\section*{Largest void-free spacing between gas vent channels}

\textbf{Conventions.} Two wafers are bonded face to face through deposited oxide. The areal concentration $c$ counts mobile hydrogen molecules per interface area. The source $g$ counts molecules delivered per interface area and time, from both oxides together. The lateral diffusivity $D$ is constant and isotropic, so the flux, in molecules per length and time, is $\mathbf J=-D\nabla c$. Vents are trenches open to vacuum. A perfect vent holds $c=0$ at its edge. The spacing $L$ is the bonded width between facing edges of neighbouring vents. For vents of width $w$ the pitch is $L+w$. The anneal is isothermal at temperature $T$, and no gas leaves through the wafers.

\subsection*{Problem 1: the gas source}

Each oxide has thickness $d$ and initial silanol density $n_s$. Silanols condense in pairs, with first-order loss at rate constant $k$. The water oxidises silicon. Water conversion and hydrogen transport to the interface take no time, and the oxide stores no gas. Find $g(t)$, its largest value and the total yield.

\textbf{Solution.} The two reactions are
\begin{equation}
\mathrm{Si{-}OH+HO{-}Si\to Si{-}O{-}Si+H_2O},
\end{equation}
\begin{equation}
\mathrm{Si+2H_2O\to SiO_2+2H_2}.
\end{equation}
Two silanols give one water molecule, and one water molecule gives one hydrogen molecule. The silanol density obeys $\dot n=-kn$, so $n=n_se^{-kt}$. Hydrogen therefore forms at the rate $kn/2$ per oxide volume. Each of the two films has the volume $d$ per interface area, so
\begin{equation}
g(t)=2\cdot\frac{k\,n\,d}{2}=g_0e^{-kt},\qquad g_0=k\,d\,n_s .
\label{source}
\end{equation}
The source is largest at $t=0$. Its time integral is
\begin{equation}
\int_0^\infty g\,dt=d\,n_s .
\label{yield}
\end{equation}
Without vents, and with no hydrogen at the start, the interface would hold $c=dn_s(1-e^{-kt})$. A threshold $c_{\rm crit}<dn_s$ is then reached at
\begin{equation}
t_{\rm closed}=-\frac1k\ln\!\left(1-\frac{c_{\rm crit}}{d\,n_s}\right).
\label{closed}
\end{equation}
If $c_{\rm crit}>dn_s$, the yield cannot reach the threshold, and no vents are needed.

\subsection*{Problem 2: the critical concentration}

The interface contains circular unbonded spots of radius up to $a$. Each spot is a crack in a large, homogeneous, isotropic elastic body with plane-strain modulus $E'$. Separating the bonded faces costs the energy $\Gamma$ per interface area. The gas in a spot has pressure $p$ and is in equilibrium with the interface around it. The interface stores ideal gas in a free gap of effective height $h$. Find the concentration at which a spot starts to grow into a void.

\textbf{Solution.} Sneddon's solution gives the total opening of a crack of radius $a$ under uniform internal pressure,
\begin{equation}
\delta(r)=\frac{8p}{\pi E'}\sqrt{a^2-r^2}.
\end{equation}
Integration over the spot gives its volume,
\begin{equation}
V=\int_0^a2\pi r\,\delta(r)\,dr=\frac{16\,p\,a^3}{3E'} .
\end{equation}
The elastic energy is $pV/2$, and the load has potential energy $-pV$. Their sum is $\Pi=-pV/2$. The energy released per newly opened area, at fixed pressure, is
\begin{equation}
G=-\frac{1}{2\pi a}\frac{d\Pi}{da}=\frac{4p^2a}{\pi E'} .
\end{equation}
Growth starts at $G=\Gamma$:
\begin{equation}
p_{\rm crit}=\sqrt{\frac{\pi E'\Gamma}{4a}} .
\label{pcrit}
\end{equation}
Smaller spots need a higher pressure, so the largest radius sets the threshold. At fixed pressure $G$ rises with $a$, and growth, once started, continues.

The ideal-gas law in the gap gives $c=hp/(k_{\rm B}T)$. Hence
\begin{equation}
c_{\rm crit}=\frac{h}{k_{\rm B}T}\sqrt{\frac{\pi E'\Gamma}{4a}} .
\label{ccrit}
\end{equation}
Below, ``void-free'' means that $c$ stays below $c_{\rm crit}$ everywhere on the interface. A spot of radius $a$ may lie at any point, so the peak of $c$ decides.

\subsection*{Problem 3: the peak between parallel vents}

Long parallel vents bound a strip of width $L$. The source $g$ is uniform and constant. Find the steady profile and its peak. Repeat the calculation for a strip with one edge sealed.

\textbf{Solution.} Let $s$ be the distance from the midline. By symmetry no gas crosses the midline. In the steady state, the gas made between the midline and $s$ crosses the line at $s$. Per length of strip,
\begin{equation}
-D\frac{dc}{ds}=g\,s .
\end{equation}
Integration gives $c(s)=c(0)-gs^2/(2D)$. The vent condition $c(L/2)=0$ fixes the constant:
\begin{equation}
c_{\rm peak}=c(0)=\frac{gL^2}{8D} .
\label{peak}
\end{equation}
With $x=L/2-s$ measured from one vent edge, the profile is
\begin{equation}
c(x)=\frac{g}{2D}\,x(L-x) .
\label{profile}
\end{equation}
It satisfies $Dc''+g=0$ and vanishes at both edges. The flux into each vent is $gL/2$ per length, and the two fluxes together remove the whole production $gL$.

For a sealed edge at $x=L$ the condition there is $c'(L)=0$. The solution is $c=g(2Lx-x^2)/(2D)$, with peak $gL^2/(2D)$ at the sealed edge. This is four times the value in Eq.~\eqref{peak}. At equal peak concentration, a strip vented on one side may therefore have half the width of a strip vented on both sides.

\subsection*{Problem 4: the largest spacing}

Combine the threshold with the steady peak. State how the spacing depends on the oxide and on the bond.

\textbf{Solution.} The steady strip is void-free if $gL^2/(8D)<c_{\rm crit}$, that is, if
\begin{equation}
L<L_{\max}=\sqrt{\frac{8D\,c_{\rm crit}}{g}} .
\label{Lmax}
\end{equation}
The corresponding limit on the pitch is $L_{\max}+w$.

Set $g=g_0$ from Eq.~\eqref{source} and take $c_{\rm crit}$ from Eq.~\eqref{ccrit}. Then
\begin{equation}
L_{\max}^2=\frac{8D\,h}{k_{\rm B}T\,k\,d\,n_s}\sqrt{\frac{\pi E'\Gamma}{4a}} .
\label{full}
\end{equation}
With the other parameters fixed:
\begin{itemize}
\item halving $d$ or $n_s$ raises $L_{\max}$ by the factor 1.414;
\item doubling $\Gamma$ raises $L_{\max}$ by the factor 1.189;
\item halving the largest spot radius $a$ also raises it by the factor 1.189.
\end{itemize}
The weak powers of $\Gamma$ and $a$ come from two successive square roots, one in the fracture condition and one in the diffusion condition.

\subsection*{Problem 5: a source that changes with time}

The steady state takes time to form, and the source of Problem 1 decays. Let the interface start with $c=0$, and let $0\le g(t)\le g_0$. Show that Eq.~\eqref{Lmax} with $g=g_0$ guarantees a void-free strip at all times. Decide whether a wider strip fails under a constant source. Then find the midline concentration for the decaying source.

\textbf{Solution.} Let $u(x,t)$ be the response to one unit of gas per area, released uniformly at $t=0$:
\begin{equation}
\partial_tu=D\,\partial_x^2u,\quad u(x,0)=1,\quad u(0,t)=u(L,t)=0 .
\end{equation}
The maximum principle gives $0<u<1$ inside the strip for $t>0$. Superposition of pulses gives
\begin{equation}
c(x,t)=\int_0^tg(t')\,u(x,t-t')\,dt' .
\label{duhamel}
\end{equation}
Let $W(x)=\int_0^\infty u\,dt$. Integrating the diffusion equation over time gives $DW''=0-1$, with $W=0$ at both edges. So $W=x(L-x)/(2D)$. Since $u$ is positive and $g\le g_0$,
\begin{equation}
c(x,t)\le g_0W(x)\le\frac{g_0L^2}{8D} .
\label{bound}
\end{equation}
Thus $L<L_{\max}$, computed with $g_0$, is sufficient for every such source.

For constant $g=g_0$, the midline value $g_0\int_0^tu\,dt'$ rises towards $g_0L^2/(8D)$. If $L>L_{\max}$, it crosses $c_{\rm crit}$ after a finite time. For a constant source and unlimited time, $L_{\max}$ is therefore the limit between void-free and failing strips.

If the interface starts with a uniform concentration $c_0$, the term $c_0u\le c_0$ is added to Eq.~\eqref{duhamel}. The condition $g_0L^2/(8D)+c_0<c_{\rm crit}$ is then sufficient.

For the decaying source, expand the uniform start in sines. With $q=2j+1$,
\begin{equation}
u=\sum_{j=0}^\infty\frac{4}{\pi q}\sin\frac{q\pi x}{L}\,e^{-\lambda_qt},\qquad
\lambda_q=\frac{q^2\pi^2D}{L^2} .
\label{pulse}
\end{equation}
At the midline $\sin(q\pi/2)=(-1)^j$. Insert this and $g=g_0e^{-kt}$ in Eq.~\eqref{duhamel}. For $k\neq\lambda_q$ the integral over each term gives
\begin{equation}
c\!\left(\tfrac L2,t\right)=\frac{4g_0}{\pi}\sum_{j=0}^\infty
\frac{(-1)^j}{q}\,\frac{e^{-kt}-e^{-\lambda_qt}}{\lambda_q-k} .
\label{decay}
\end{equation}
If this value exceeds $c_{\rm crit}$ during the anneal, the strip fails even though its source decays.

\subsection*{Problem 6: crossing streets}

Dicing streets run in two perpendicular directions. Vents in both directions bound a die of sides $A$ and $B$. Find the steady peak for a constant uniform source, and the largest void-free side of a square die.

\textbf{Solution.} Place the die at $0<x<A$ and $-B/2<y<B/2$. The steady balance is $D(\partial_x^2+\partial_y^2)c+g=0$, with $c=0$ on all four sides.

\emph{Position of the peak.} The pulse response of the rectangle is the product of two strip responses, $u_A(x,t)\,u_B(y,t)$. It satisfies the diffusion equation, starts at 1 and vanishes on the sides. Each factor is largest at its midline. To see this, start from a smooth symmetric profile that rises from 0 to 1 near each edge. On the left half of the strip, its slope satisfies the diffusion equation and starts nonnegative. The slope is nonnegative at the vent, because $u\ge0$ there, and zero at the midline. By the maximum principle it stays nonnegative. The limit of a steep rise keeps this order. The steady concentration is $g\int_0^\infty u_Au_B\,dt$, so its peak lies at the centre of the die.

\emph{Value of the peak.} Start from the strip profile in $x$ and subtract a harmonic function that equals it at $y=\pm B/2$. The sine series of the profile, again with $q=2j+1$, is
\begin{equation}
\frac{x(A-x)}{2}=\sum_{j=0}^\infty\frac{4A^2}{\pi^3q^3}\sin\frac{q\pi x}{A} .
\end{equation}
Each term $\sin(q\pi x/A)\cosh(q\pi y/A)$ is harmonic. Therefore
\begin{equation}
c=\frac gD\sum_{j=0}^\infty\frac{4A^2}{\pi^3q^3}\sin\frac{q\pi x}{A}
\left[1-\frac{\cosh(q\pi y/A)}{\cosh(\tfrac12q\pi B/A)}\right].
\end{equation}
At the centre, $\sum_j(-1)^j/q^3=\pi^3/32$ gives
\begin{equation}
c_{\rm peak}=\frac{gA^2}{8D}\,F\!\left(\frac BA\right),
\end{equation}
\begin{equation}
F(\rho)=1-\frac{32}{\pi^3}\sum_{j=0}^\infty\frac{(-1)^j}{q^3\cosh(q\pi\rho/2)} .
\label{F}
\end{equation}
Since $0<u_B<1$, the crossing vents lower the peak, and $0<F<1$. As $\rho\to\infty$, $F\to1$ and the strip result returns.

For a square, $F(1)=$ 0.5894. The void-free condition on its side is
\begin{equation}
A<A_{\max}=\frac{L_{\max}}{\sqrt{F(1)}} .
\label{square}
\end{equation}
The second family of vents thus raises the permitted side by the factor 1.303. The bound of Problem 5 carries over: for a start at $c=0$ and $g(t)\le g_0$, the pulse integral again cannot exceed its steady value computed with $g_0$.

\subsection*{Problem 7: deposited oxide wafers with dicing-street vents}

Two wafers carry deposited oxide of thickness 1 $\mu$m each. They are annealed in vacuum at 600 K for 7200 s. The interface starts free of hydrogen. Square dies measure 11 mm between street edges, and the streets are 0.1 mm wide. Two layouts are compared:
\begin{itemize}
\item layout P: the streets of one direction are open trenches, and bonded oxide fills those of the other direction;
\item layout X: the streets of both directions are open trenches.
\end{itemize}
All open streets vent perfectly. In layout P the bonded strips are treated as infinitely long.

The model parameters are assumed:
\begin{itemize}
\item assumed silanol density $n_s=$ 10²⁰ cm$^{-3}$;
\item assumed rate constant $k=$ 10⁻⁵ s$^{-1}$;
\item assumed lateral diffusivity $D=$ 10⁻⁴ cm$^2$/s;
\item assumed effective gap height $h=$ 0.6 nm;
\item assumed plane-strain modulus $E'=$ 80 GPa;
\item assumed separation energy $\Gamma=$ 0.2 J/m$^2$;
\item assumed largest spot radius $a=$ 50 $\mu$m.
\end{itemize}
Find the largest spacing and decide which layout is void-free.

\textbf{Solution.} \emph{Source.} Equation~\eqref{source} gives $g_0=$ 1.00 × 10¹¹ cm$^{-2}$\,s$^{-1}$. By Eq.~\eqref{yield} the total yield is 1.00 × 10¹⁶ cm$^{-2}$.

\emph{Threshold.} Equation~\eqref{pcrit} gives $p_{\rm crit}=$ 15.9 MPa. Equation~\eqref{ccrit} then gives $c_{\rm crit}=$ 1.15 × 10¹⁴ cm$^{-2}$. This is less than the yield. Without vents, by Eq.~\eqref{closed}, the threshold would be reached after 1150 s, before the anneal ends. The model stack needs vents.

\emph{Parallel streets.} Equation~\eqref{Lmax} with $g=g_0$ gives
\begin{equation}
L_{\max}=\sqrt{\frac{8D\,c_{\rm crit}}{g_0}} ,
\end{equation}
which is 9.58 mm, or a street pitch of 9.68 mm. The die width of 11 mm is larger, so layout P loses the guarantee of Problem 5. Whether it fails within the anneal follows from Eq.~\eqref{decay} with $L=A$. At the end of the anneal the midline holds 1.42 × 10¹⁴ cm$^{-2}$, which is 1.24 times $c_{\rm crit}$. The threshold has been crossed, and a spot of radius $a$ on the midline grows. Layout P is not void-free.

\emph{Crossing streets.} Equation~\eqref{square} gives $A_{\max}=$ 12.5 mm, or a pitch of 12.6 mm in both directions. The die fits. Its concentration stays at or below the steady bound
\begin{equation}
\frac{g_0A^2}{8D}\,F(1),
\end{equation}
which is 8.91 × 10¹³ cm$^{-2}$, or 0.776 times $c_{\rm crit}$. Layout X is void-free throughout the anneal.

At equal distance between facing vents, the steady peak in a square die with crossing vents is 0.589 times that in a strip with parallel vents. The figure shows both peaks, divided by $c_{\rm crit}$, as this distance varies, with the source held at $g_0=$ 1.00 × 10¹¹ cm$^{-2}$\,s$^{-1}$, $D=$ 10⁻⁴ cm$^2$/s and $c_{\rm crit}=$ 1.15 × 10¹⁴ cm$^{-2}$. The die width of 11 mm lies between the two threshold crossings, so only the crossing vents keep the steady peak below $c_{\rm crit}$.

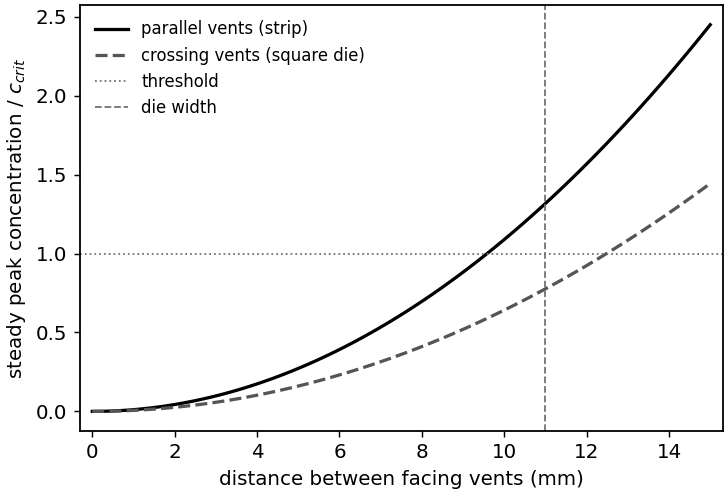

\emph{Result.} For the model stack, streets vented in one direction are guaranteed void-free at spacings below 9.58 mm. Square dies vented on all four sides are guaranteed void-free at sides below 12.5 mm. Dies of 11 mm therefore require open streets in both directions when the choice is between layouts P and X.